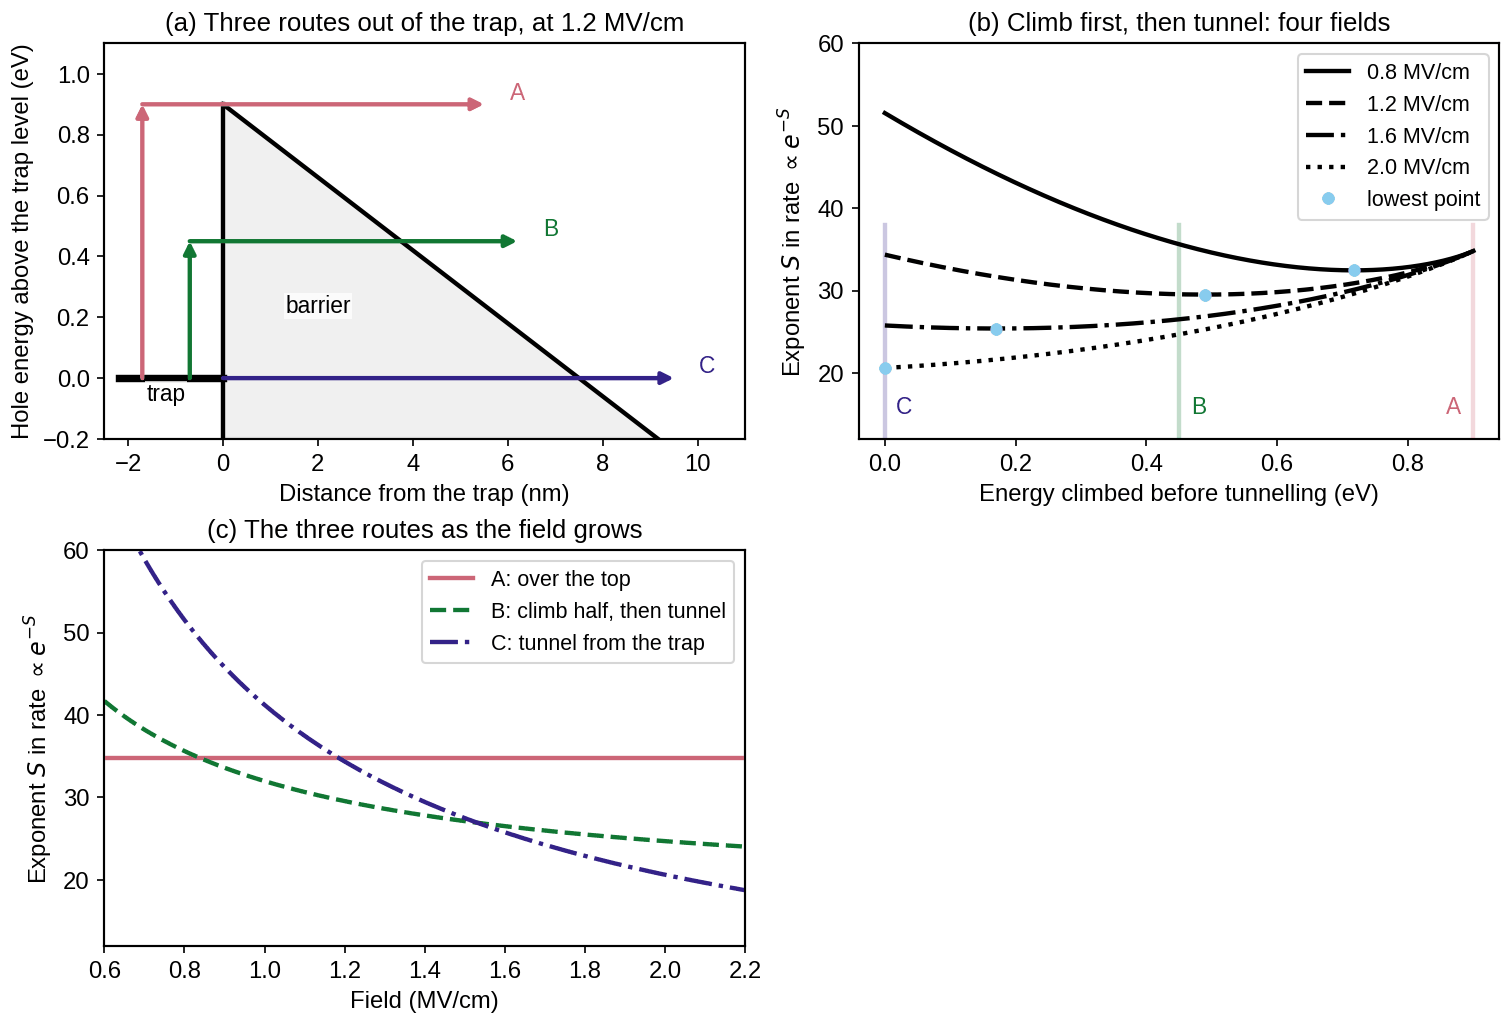

A hole sits in a model trap at 300 K, behind a barrier of height $\Delta = 0.90$ eV that an electric field $F$ tilts into a triangle. It may climb over the top (A), climb half-way and tunnel (B), or tunnel straight from the trap (C). Which route is fastest at which field?

**Claim.** The field at which A and C tie lies exactly midway between the fields of the other two ties.

**Derivation.** Give each route a rate proportional to $e^{-S}$, with equal prefactors. Climbing an energy $u$ costs $u/k_BT$. A barrier of height $h=\Delta-u$ then remains. Its width is $h/(eF)$, and the decay constant of the wave inside it scales as $\sqrt h$, so tunnelling costs $b\,h^{3/2}/F$, where $b$ depends only on the hole's mass and natural constants.

Write $s=\Delta/k_BT$ and $F_0=b\,k_BT\sqrt{\Delta}$. Then

$$S_A=s,\qquad S_B=s\left(\frac12+\frac{F_0}{2\sqrt2\,F}\right),\qquad S_C=s\,\frac{F_0}{F}.$$

Setting these equal in pairs gives

$$F_{AC}=F_0,\qquad F_{AB}=\frac{F_0}{\sqrt2},\qquad F_{BC}=\left(2-\frac1{\sqrt2}\right)F_0 .$$

The last two add up to $2F_0$, which proves the claim. ∎

**Test.** In panel (c), the green curve meets the salmon line near 0.84 MV/cm and the dark blue curve near 1.53 MV/cm. Their ratio is 1.82; the formulas require $2\sqrt2-1=1.83$. Now mark the midpoint of the two fields on the axis and go straight up: the salmon and dark blue curves should cross there.

On the way up you pass the green curve. So the tie between A and C is a tie for second place. Read the vertical gap $g$ from green to the crossing: B is faster by $e^{g}$, which is more than a hundred. Among these three routes, A wins to the left of the first green crossing, C to the right of the second, and B between them.

**What if the hole may stop at any height?** In panel (b), follow the solid curve leftwards from A to its blue dot. It falls by about 2.4, so stopping short of the top is some ten times faster at 0.8 MV/cm. Setting the slope of $S$ to zero puts such a dot at $\sqrt h=2F/(3b\,k_BT)$, where the gain over A is $h/(3k_BT)$. Both $h$ and the gain therefore shrink as $F^2$. At a quarter of that field the gain is only 0.15, and the dot lies within $k_BT$ of the top. Tunnelling then adds little to the holes that thermal energy carries over the barrier: weak fields still belong to A.

Route C keeps the strong fields. Find the curve whose blue dot sits at zero climb: at that field, any climb costs more than it saves.